# The modified Hamiltonian of the split-operator step

A split-operator step is the propagator of a modified Hamiltonian. This guide derives that Hamiltonian through second order in the time step. At each **Predict** line, stop and write down your answer before reading on.

## 1. Premises

- Units have $\hbar=1$. The Hamiltonian is $H=T+V$ with $T=p^2/(2m)$, $p=-i\,d/dx$, and a real, smooth, time-independent potential $V(x)$. Primes on $V$ denote derivatives.
- One step of length $\tau$ is
$$U(\tau)=e^{-iV\tau/2}\,e^{-iT\tau}\,e^{-iV\tau/2}.$$
- The effective Hamiltonian is defined by $U(\tau)=e^{-i\tau H_{\rm eff}}$, with $H_{\rm eff}\to H$ as $\tau\to0$.
- Expansions in $\tau$ are equalities of power series, coefficient by coefficient. If $T$ and $V$ are finite matrices, as on a grid, the logarithm that defines $H_{\rm eff}$ converges for small enough $\tau$. For differential operators the coefficients act on smooth functions, and the series is formal.

## 2. Which powers of the step can occur?

**Predict:** replace $\tau$ by $-\tau$ in $U$. What does this say about odd powers of $\tau$ in $H_{\rm eff}$?

The inverse of a product reverses the order of its factors. The order here is a palindrome, so
$$U(-\tau)=e^{iV\tau/2}e^{iT\tau}e^{iV\tau/2}=U(\tau)^{-1}.$$
Taking logarithms, $Z(\tau)=\log U(\tau)$ obeys $Z(-\tau)=-Z(\tau)$. Thus $Z$ contains odd powers alone. Since $H_{\rm eff}=iZ/\tau$, the effective Hamiltonian contains even powers alone, and the term after $\tau^2$ is of order $\tau^4$.

## 3. The cubic term of the logarithm

Write $X=-iV$ and $Y=-iT$, so that $U=e^{\tau X/2}e^{\tau Y}e^{\tau X/2}$. By Section 2,
$$Z=\tau Z_1+\tau^3Z_3+O(\tau^5),$$
$$e^Z=1+\tau Z_1+\frac{\tau^2}{2}Z_1^2+\tau^3\left(Z_3+\frac{Z_1^3}{6}\right)+O(\tau^4).$$
The first order of $U$ gives $Z_1=X+Y$.

For the third order, multiply the three exponential series and keep the order of the factors:
$$U_3=\frac{X^3+Y^3}{6}+\frac{X^2Y+YX^2}{8}+\frac{XYX}{4}+\frac{XY^2+Y^2X}{4}.$$

**Predict:** the word $YXY$ is missing from $U_3$. Will it be missing from $Z_3$?

It appears in $Z_3$, because $Z_3=U_3-(X+Y)^3/6$ and the cube contains each of the eight words once. Subtracting $1/6$ from each coefficient gives
$$Z_3=-\frac{X^2Y-2XYX+YX^2}{24}+\frac{Y^2X-2YXY+XY^2}{12}.$$
The two numerators are double commutators:
$$Z_3=-\frac1{24}[X,[X,Y]]+\frac1{12}[Y,[Y,X]].$$

## 4. Back to the Hamiltonian

**Predict:** three factors of $-i$ enter each double commutator. Which sign does the correction acquire?

Since $(-i)^3=i$,
$$Z_3=i\left(\frac1{12}[T,[T,V]]-\frac1{24}[V,[V,T]]\right).$$
Multiplying $Z$ by $i/\tau$ gives a second factor $i$, and $i\cdot i=-1$. Therefore
$$\boxed{H_{\rm eff}=T+V-\tau^2\left(\frac{[T,[T,V]]}{12}-\frac{[V,[V,T]]}{24}\right)+O(\tau^4)}$$

## 5. Evaluating the commutators

**The potential-type commutator.** Let $f$ be a smooth test function. The product rule gives
$$[V,T]f=\frac{(Vf)''-Vf''}{2m}=\frac{V''f}{2m}+\frac{V'f'}{m}.$$
The part with $V''$ commutes with $V$. In the derivative part, $[V,d/dx]=-V'$. Hence
$$[V,[V,T]]=\frac{V'}{m}\left[V,\frac{d}{dx}\right]=-\frac{(V')^2}{m}.$$
In several Cartesian dimensions $T$ is a sum of such terms and the commutator is linear in $T$, so the result becomes $-(\nabla V)^2/m$.

**Predict:** will $[T,[T,V]]$ also be a pure function of position?

For any smooth function $g(x)$, $[p,g]=-ig'$ gives $[T,g]=-\dfrac{i}{2m}(pg'+g'p)$. Use this once with $g=V$ and once with $g=V'$, remembering that $T$ commutes with $p$:
$$[T,[T,V]]=-\frac{1}{4m^2}\left({p^2}V''+2pV''p+V''p^2\right).$$
The identity ${p^2}g+gp^2=2pgp+[p,[p,g]]=2pgp-g''$, with $g=V''$, turns this into
$$[T,[T,V]]=-\frac{pV''p}{m^2}+\frac{V''''}{4m^2}.$$
So this commutator contains the momentum unless $V''$ vanishes everywhere. Inserting both results,
$$H_{\rm eff}=T+V+\tau^2\left(\frac{pV''p}{12m^2}-\frac{V''''}{48m^2}-\frac{(V')^2}{24m}\right)+O(\tau^4).$$

## 6. A closed check: the harmonic well

Take $V=m\omega^2x^2/2$ and set $u=\omega\tau$. In the Heisenberg picture each factor of $U$ acts linearly on $x$ and $p$:

- A half step of $V$ leaves $x$ alone and sends $p\to p-\tfrac12m\omega^2\tau x$, because $i[V,p]=-V'$.
- A full step of $T$ leaves $p$ alone and sends $x\to x+\tau p/m$, because $i[T,x]=p/m$.

Composing half step, full step and half step gives
$$\begin{pmatrix}x\\p\end{pmatrix}\to M\begin{pmatrix}x\\p\end{pmatrix},\qquad
M=\begin{pmatrix}1-\frac{u^2}{2}&\frac{\tau}{m}\\ -m\omega^2\tau\left(1-\frac{u^2}{4}\right)&1-\frac{u^2}{2}\end{pmatrix}.$$

**Predict:** which two numbers of $M$ determine the frequency of the mean position?

They are the determinant and the trace. Here $\det M=1$ and ${\rm tr}\,M=2-u^2$. The Cayley–Hamilton theorem gives $M^2-({\rm tr}\,M)M+1=0$, so the mean position after $n$ steps obeys
$$\langle x\rangle_{n+1}+\langle x\rangle_{n-1}=(2-u^2)\langle x\rangle_n.$$
For $0<u<2$ its solutions are combinations of $\cos(n\omega_{\rm num}\tau)$ and $\sin(n\omega_{\rm num}\tau)$, where
$$\cos(\omega_{\rm num}\tau)=1-\frac{\omega^2\tau^2}{2},\qquad 0<\omega_{\rm num}\tau<\pi.$$
This relation holds without truncation in $\tau$. With $1-\cos\theta=2\sin^2(\theta/2)$ it becomes
$$\omega_{\rm num}\tau=2\arcsin\frac u2=u+\frac{u^3}{24}+O(u^5).$$

Now compare with Section 5. Here $V''=m\omega^2$ and $V''''=0$, so through second order
$$H_{\rm eff}=\frac{p^2}{2m}\left(1+\frac{u^2}{6}\right)+\frac{m\omega^2x^2}{2}\left(1-\frac{u^2}{12}\right).$$
The squared frequency of a quadratic Hamiltonian scales with the product of the two brackets:
$$\omega_{\rm num}^2=\omega^2\left(1+\frac{u^2}{12}+O(u^4)\right),\qquad \omega_{\rm num}=\omega\left(1+\frac{u^2}{24}+O(u^4)\right).$$
The two routes agree through this order.

The exact frequency ratio $\omega_{\rm num}/\omega=(2/u)\arcsin(u/2)$ is compared with its second-order form $1+u^2/24$ as the scaled step $u=\omega\tau$ grows; no other parameter enters. The curves merge at small $u$. At larger steps the exact ratio rises increasingly above the second-order one, which therefore underestimates the frequency error.

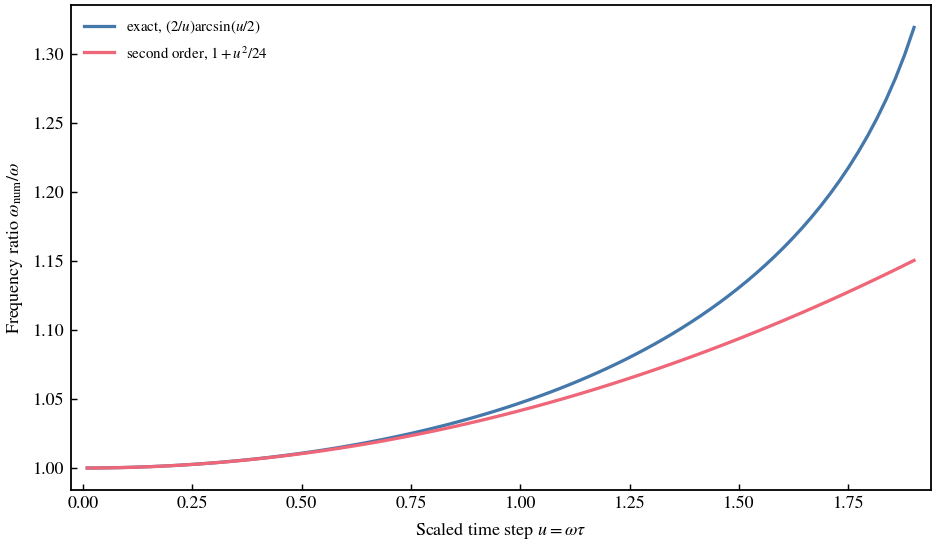

## 7. The shift of a bound level

Let $\psi$ be a normalised, nondegenerate bound state with $H\psi=E\psi$, and let $\langle\cdot\rangle$ be the mean in $\psi$. First-order perturbation theory gives the corresponding eigenvalue of $H_{\rm eff}$:
$$E_{\rm num}-E=-\tau^2\left(\frac{\langle[T,[T,V]]\rangle}{12}-\frac{\langle[V,[V,T]]\rangle}{24}\right)+O(\tau^4).$$

**Predict:** can one of the two means be eliminated?

Set $K=[T,V]=[H,V]$. Because $\psi$ is an eigenstate of $H$, $\langle[H,K]\rangle=0$. With $T=H-V$,
$$\langle[T,[T,V]]\rangle=-\langle[V,K]\rangle=\langle[V,[V,T]]\rangle=-\frac{\langle(V')^2\rangle}{m}.$$
The weights combine to $1/12-1/24=1/24$, so
$$E_{\rm num}-E=\frac{\tau^2}{24m}\langle(V')^2\rangle+O(\tau^4).$$
The leading shift is upward whenever the mean squared force is nonzero.

## 8. Numerical illustration: the soft-Coulomb hydrogen atom in one dimension

Use atomic units, $\hbar=m=1$, with energies in hartree and lengths in bohr. The model potential is
$$V(x)=-\frac{1}{\sqrt{x^2+a^2}},$$
with an assumed squared softening length $a^2$ of 2. With $s=\sqrt{x^2+a^2}$, consider the unnormalised function $\psi=(1+s)e^{-s}$. Since $s'=x/s$, one finds $\psi'=-xe^{-s}$ and $\psi''=(x^2/s-1)e^{-s}$. Using $x^2=s^2-a^2$,
$$-\frac{\psi''}{2}+V\psi=\frac12\left(1-s+\frac{a^2}{s}\right)e^{-s}-\left(\frac1s+1\right)e^{-s}=-\frac12\psi,$$
where the terms in $1/s$ cancel for the chosen $a^2$. The function is normalisable and has no node, so it is the ground state, with $E=-1/2$.

The slope is $V'=x/s^3$, and its mean square is
$$\langle(V')^2\rangle=\frac{\int_0^\infty (x^2/s^6)\,\psi^2\,dx}{\int_0^\infty\psi^2\,dx},$$
where the half-line suffices because both integrands are even. Its value is 0.0212 atomic units.

**Predict:** for a step of 0.1 atomic time units, or 0.00242 fs, does the leading term put the ground level above or below $-1/2$?

It puts the level above. Section 7 gives
$$\Delta E=\frac{\tau^2}{24}\langle(V')^2\rangle,$$
which is 8.85 × 10⁻⁶ hartree, or 0.2408 meV. The phase error after a time $t$ is $\Delta E\,t/\hbar$ in ordinary units. With this $\Delta E$ it reaches one radian after 2.73 ps.

**An independent check with the product itself.** Place 39 points $x_j=-L/2+jL/(N+1)$, $j=1,\dots,N$, in a box of length 20 bohr with $\psi=0$ at its walls; $N$ is the number of points and $L$ the length. The sine matrix
$$F_{jn}=\sqrt{\frac{2}{N+1}}\,\sin\frac{\pi jn}{N+1}$$
is symmetric and orthogonal. The kinetic matrix is $T=F\,{\rm diag}(\varepsilon_n)F$ with $\varepsilon_n=(n\pi/L)^2/2$. For the three-factor product $U$, form
$$S=\frac i2(U-U^\dagger).$$
If $U$ has eigenvalues $e^{-i\theta}$, then $S$ has eigenvalues $\sin\theta$. With $P=\sin(\tau T)$ and $Q=\cos(\tau T)$, its elements are
$$S_{jk}=P_{jk}\cos\frac{\tau(V_j+V_k)}2+Q_{jk}\sin\frac{\tau(V_j+V_k)}2.$$

**Predict:** what must be known before $\theta$ can be recovered from $\sin\theta$?

The range of $\theta$ is needed. Follow a normalised eigenvector $\varphi$ of $U$ as $\tau$ grows from zero, where $\theta=0$. Differentiating the product gives
$$\frac{d\theta}{d\tau}=\langle\varphi|V|\varphi\rangle+\langle\chi|T|\chi\rangle,\qquad \chi=e^{iV\tau/2}\varphi.$$
Since $-1/a\le V<0$ and $0<T\le\varepsilon_N$, each phase lies between $-\tau/a$ and $\tau\varepsilon_N$. Here these bounds are −0.0707 and 1.88, inside the interval from $-\pi/2$ to $\pi$. Negative sines therefore belong to negative phases, in the same order, and the lowest phase gives
$$E_{\rm num}=\frac{\arcsin(\text{lowest eigenvalue of }S)}{\tau}.$$

Subtracting the lowest eigenvalue of $T+V$ on the same grid leaves the splitting shift:

| Route | Ground-level shift (meV) |
|---|---|
| Second-order formula | 0.2408 |
| Diagonalised three-factor product | 0.2409 |

The two values differ by 0.04 %. The first came from commutators and a mean squared force, the second from the propagator without any expansion in $\tau$.